\section{One density for two kinds of fault: testing the shared-gamma assumption in repairable yield}

A 3D NAND die has $R$ spare blocks. Its faults are of two kinds. A repairable fault uses up one spare block, and a chip-kill fault scraps the die. The mean numbers per die are $L$ for repairable and $K$ for chip-kill faults. The spares are taken as interchangeable and free of faults, so a die is good when it has no chip-kill fault and at most $R$ repairable ones.

Clustering enters through a random density factor $G$ of mean 1, which differs from die to die. It follows a gamma law with shape $a$ and scale $1/a$, so its variance is $1/a$. Strong edge clustering is represented here by $a=$ 0.5. Given the density, the two fault counts are independent Poisson variables.

\subsection{Where the assumption enters}

Let the repairable mean on a given die be $LG$ and the chip-kill mean $KH$, where $H$ is a second density factor with the same gamma law as $G$. The yield is
\begin{equation}
Y=\sum_{j=0}^{R} E\!\left[e^{-KH}\,e^{-LG}\,\frac{(LG)^j}{j!}\right].
\label{eq:start}
\end{equation}
The assumption under study is $H=G$: a die with twice the mean density of repairable faults also has twice the mean density of chip-kill faults. It merges the two exponentials into $e^{-(L+K)G}$. The gamma integral
\begin{equation}
E\!\left[G^j e^{-sG}\right]=\frac{\Gamma(a+j)}{\Gamma(a)}\,a^{-j}\left(1+\frac{s}{a}\right)^{-a-j}
\end{equation}
at $s=L+K$ then gives
\begin{equation}
Y_{\rm sh}=\sum_{j=0}^{R}\frac{\Gamma(a+j)}{j!\,\Gamma(a)}\left(\frac{L}{a}\right)^{j}\left(1+\frac{L+K}{a}\right)^{-a-j}.
\label{eq:shared}
\end{equation}
For unlimited spares the Poisson terms in (\ref{eq:start}) sum to 1, and the yield tends to $E[e^{-KG}]=(1+K/a)^{-a}$.

\subsection{Loosening the link}

To drop $H=G$ while keeping both gamma laws, a joint law with an adjustable correlation $\rho$ is needed. Write $\delta=1-\rho$ and take $0\le\rho<1$. Draw an integer $M$ with
\begin{equation}
P(M=m)=\delta^{a}\,\frac{\Gamma(a+m)}{m!\,\Gamma(a)}\,\rho^{m},\qquad m=0,1,2,\dots
\end{equation}
Given $M$, draw $G$ and $H$ independently from a gamma law with shape $a+M$ and scale $\delta/a$. With $u=1+\delta s/a$ and $v=1+\delta t/a$, the binomial series gives
\begin{equation}
E\!\left[e^{-sG-tH}\right]=\delta^a\,(uv-\rho)^{-a}
=\left[1+\frac{s+t}{a}+\frac{\delta\,st}{a^2}\right]^{-a}.
\label{eq:joint}
\end{equation}
Three properties follow.
\begin{itemize}
\item Setting $t=0$ or $s=0$ returns the original gamma law for each factor.
\item The mixed derivative at the origin is $E[GH]=1+\rho/a$. The covariance is therefore $\rho/a$, and the correlation is $\rho$.
\item As $\delta\to0$ the transform becomes that of $H=G$. At $\delta=1$ it factorises, and the densities are independent.
\end{itemize}

\subsection{The yield at any correlation}

At $t=K$ the bracket in (\ref{eq:joint}) is linear in $s$:
\begin{equation}
E\!\left[e^{-sG-KH}\right]=\left(1+\frac{K}{a}\right)^{-a}(1+bs)^{-a},\qquad
b=\frac{1}{a}\,\frac{1+\delta K/a}{1+K/a}.
\end{equation}
Each term of (\ref{eq:start}) is $(-L)^j/j!$ times the $j$th derivative of this expression with respect to $s$, taken at $s=L$. With $x=bL$,
\begin{equation}
Y_\rho=\left(1+\frac{K}{a}\right)^{-a}F_R(x),\qquad
F_R(x)=\sum_{j=0}^{R}\frac{\Gamma(a+j)}{j!\,\Gamma(a)}\,\frac{x^j}{(1+x)^{a+j}}.
\label{eq:exact}
\end{equation}
The correlation enters through $x$ alone:
\begin{equation}
x=x_0\left(1+\frac{\delta K}{a}\right),\qquad x_0=\frac{L}{a+K}.
\label{eq:x}
\end{equation}
At $\delta=0$, equation (\ref{eq:exact}) reduces to (\ref{eq:shared}).

The factor $F_R(x)$ is the probability that repair succeeds on a die without chip-kill faults. Among such dies the mean number of repairable faults is $ax$. Under the shared density this mean is $L/(1+K/a)$, which is below $L$, because the absence of chip-kill faults favours dies with low $G$. A looser link weakens this selection and raises the mean towards $L$.

\subsection{The first correction}

Differentiate $F_R$ term by term. The derivative of term $j$ is $T_{j-1}-T_j$, with $T_{-1}=0$ and
\begin{equation}
T_j(x)=\frac{\Gamma(a+j+1)}{j!\,\Gamma(a)}\,\frac{x^j}{(1+x)^{a+j+1}}.
\end{equation}
The sum telescopes to $dF_R/dx=-T_R(x)$. Since $dx/d\delta=x_0K/a$, the first-order change of yield is
\begin{equation}
\Delta Y=-(1-\rho)\,\frac{K}{a}\left(1+\frac{K}{a}\right)^{-a}
\frac{\Gamma(a+R+1)}{R!\,\Gamma(a)}\,
\frac{x_0^{R+1}}{(1+x_0)^{a+R+1}}.
\label{eq:corr}
\end{equation}
It is negative for $K,L>0$ and $\rho<1$: within this joint law, the shared density overstates the yield. The correction vanishes at $K=0$, where there is no second density to link. It also vanishes for unlimited spares, since $F_R(x)\to1$ at every fixed $x$.

The sign of the remaining error follows from the slope of $T_R$, which rises with $x$ for $x<R/(a+1)$ and falls beyond. If $x$ stays below that point between $\rho=1$ and the actual correlation, (\ref{eq:corr}) understates the loss. If $x$ stays above it, (\ref{eq:corr}) overstates the loss.

\subsection{Size for the clustered NAND die}

Take a model die with assumed values $L=$ 8, $K=$ 0.3 and $R=$ 20, and an assumed correlation $\rho=$ 0.8. The results below belong to this model.

\begin{enumerate}
\item From (\ref{eq:x}), $x_0=$ 10, and at the assumed correlation $x=$ 11.2. Among dies without chip-kill faults, the mean number of repairable faults rises from 5 to 5.60.
\item The shared-density yield (\ref{eq:shared}) is 75.36\%. With unlimited spares it would be 79.06\%.
\item The first correction (\ref{eq:corr}) is $-$0.993 percentage points. The full formula (\ref{eq:exact}) gives a change of $-$1.02 points.
\end{enumerate}

The correction should also be set against the loss that the spares are meant to control. Under the shared density, dies without a chip-kill fault but with too few spares cost 3.69 points of yield. The first correction adds 26.9\% to that loss.

The same calculation for two further assumed spare counts shows how the correction depends on $R$. Losses are in percentage points.

\begin{center}
\begin{tabular}{cccc}
$R$ & $Y_{\rm sh}$ (\%) & First-order loss & Full loss \\
\hline
10 & 67.02 & 1.85 & 1.80 \\
20 & 75.36 & 0.993 & 1.02 \\
40 & 78.64 & 0.207 & 0.235 \\
\end{tabular}
\end{center}

One more spare multiplies the first-order loss by $[1+a/(R+1)]\,x_0/(1+x_0)$. This factor is below 1 when $R+1>ax_0$, a condition that all three rows meet. In the first row $x$ lies above $R/(a+1)$, so the first-order loss is the larger of the two. In the other rows $x$ lies below it, and the order is reversed.

How well does the first correction hold as the link between the densities loosens? The plot shows the full and first-order losses against $\rho$ for the three spare counts, with $a=$ 0.5, $L=$ 8 and $K=$ 0.3 held fixed. For $R=$ 20 the two stay close down to $\rho=0$, where they are 5.22 and 4.97 points, whereas the straight line ends visibly too high for $R=$ 10 and too low for $R=$ 40.

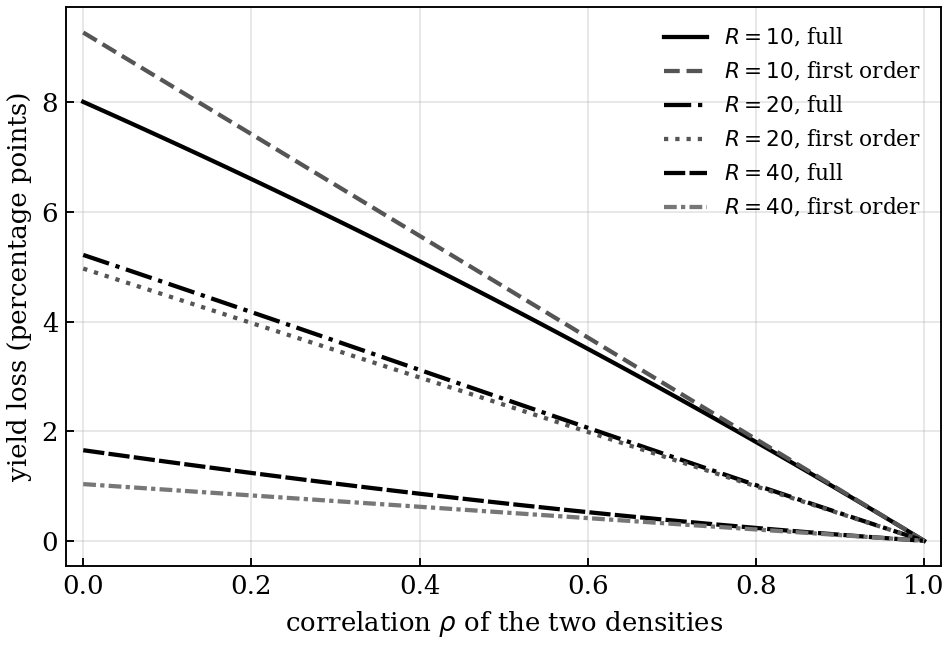

Because $F_R$ falls as $x$ grows, independent densities give the lowest yield in the family $0\le\rho\le1$. For $R=$ 20 that floor is 70.15\%. With $a$, $L$, $K$ and $R$ fixed, every correlation in this family therefore gives a yield between 70.15\% and 75.36\%.